Take one electron out of an occupied orbital and put it into an empty one. The electron and the hole it leaves form a pair with energy $\Delta$, and in the static response of a material each such pair counts in proportion to $1/\Delta$. That fraction ties the two orbitals together. It can be untied by writing

$$\frac1\Delta=\int_0^\infty e^{-\Delta\tau}\,d\tau ,$$

because $e^{-\Delta\tau}$ splits into one factor for the electron and one for the hole. The variable $\tau$ is an imaginary time, a mathematical device rather than a clock, but the pair can still be followed along it as it fades. A computer sees it only at a few chosen times, and adds up what it sees.

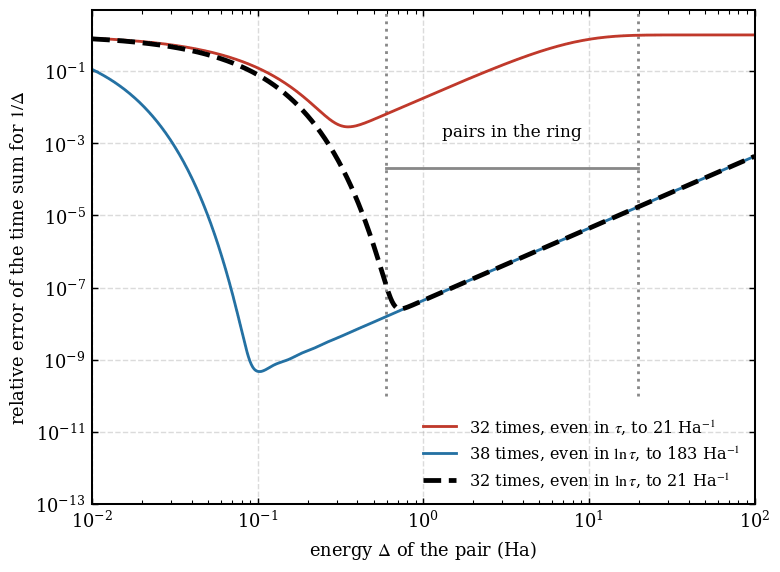

The vertical axis shows how far each sum misses the exact $1/\Delta$. The dotted lines enclose the pair energies of a small model ring of electrons, from 0.591 to 19.9 Ha. Follow a pair with $\Delta=1$ Ha, inside that range, from its first moments to its last.

**Before the first look.** On the logarithmic grids, the first time is $t_0=0.0003\ \mathrm{Ha}^{-1}$. What happened earlier is filled in by holding the exponential at its value at $t_0$. The true curve started slightly higher, at 1, so the sum misses a thin triangle of base $t_0$ and height $\Delta t_0$. Its area, divided by the full area $1/\Delta$, is

$$\frac{(\Delta t_0)^2}{2}=\frac{(0.0003)^2}{2}\approx4.5\times10^{-8}.$$

This is the height of the blue and dashed curves at 1 Ha. The square also sets their slope: ten times the energy gives a hundred times the error. The two curves merge here because both grids begin at the same time.

**Between looks.** The red grid has 32 equal strips of width $s=0.66\ \mathrm{Ha}^{-1}$, each sampled at its middle. An exponential is curved upwards, so the midpoint value underestimates the area of every strip. For small $\Delta s$ the relative loss is $(\Delta s)^2/24$, or about 0.018 for our pair. Find the red curve at 1 Ha to check it. Just to the right of its minimum, red rises with the same slope as blue, although the cause is different: one loses area in every strip, the other only before its first sample.

A pair at the right dotted line fares worse. It fades within about $1/19.9\approx0.05\ \mathrm{Ha}^{-1}$, while the first red sample comes at $0.33\ \mathrm{Ha}^{-1}$. By then almost nothing is left to count. The sum returns nearly zero, and the relative error levels off at 1.

Why do the logarithmic grids not suffer in the same way? Each of their times is $e^{0.36}\approx1.43$ times the one before. In the variable $\ln\tau$ the integral becomes

$$\int \tau e^{-\Delta\tau}\,d(\ln\tau),$$

and the integrand is a smooth hump that dies away on both sides. Changing $\Delta$ slides the hump along and rescales its height, but leaves its width alone. Slow and fast pairs are therefore sampled equally well, as long as the hump lies within the grid. Equally spaced sums over such a hump are extremely accurate, so the errors that dominate the drawn curves come from the two ends of the grid.

**After the last look.** The red strips end at $T=21\ \mathrm{Ha}^{-1}$, and whatever remains of the pair beyond that, a fraction $e^{-\Delta T}$, is lost. The dashed grid has the same final time $T$, but its last sample stands for a wide strip that reaches past it. What this sum lacks is the samples that would have come next, the first at $1.43\,T$. With $x=1.43\,\Delta T$, that one would have added a fraction $0.36\,x\,e^{-x}$ of the integral. At the left dotted line $x\approx18$, which gives about $10^{-7}$, as the dashed curve shows.

For our 1 Ha pair both losses are negligible. For a pair of 0.01 Ha they are most of the integral, which is why red and dashed both start so high at the left edge. As $\Delta$ grows, the exponential loss collapses and the curves plunge, until the losses described earlier take over. Each minimum marks that handover. It is a rounded trough, not a spike towards zero, because the competing errors have the same sign: both make the sum too small, so they cannot cancel.

Now compare the two cliffs, blue and dashed, along the horizontal line at $10^{-3}$. Six extra times have moved the cliff by nearly a full decade in energy. The spacing explains it: six more steps multiply the last time by $e^{6\times0.36}\approx8.7$, and the tail loss depends on the product $\Delta T$.

The same reasoning gives the price of equal spacing. At the right dotted line the dashed curve stands near $2\times10^{-5}$. For the red rule to match it there, $(\Delta s)^2/24$ must be that small, so $\Delta s\approx0.022$ and $s\approx0.0011\ \mathrm{Ha}^{-1}$. Reaching $21\ \mathrm{Ha}^{-1}$ would then take about 19,000 times instead of 32.

Finally, suppose the lowest pair energy were halved, to about 0.3 Ha. Follow the dashed curve from the left dotted line back to that energy: the climb is the cost of keeping the old grid. Two more logarithmic times multiply $T$ by $e^{0.72}\approx2.05$ and undo it. An even grid with unchanged spacing would need about 32 more to reach equally far.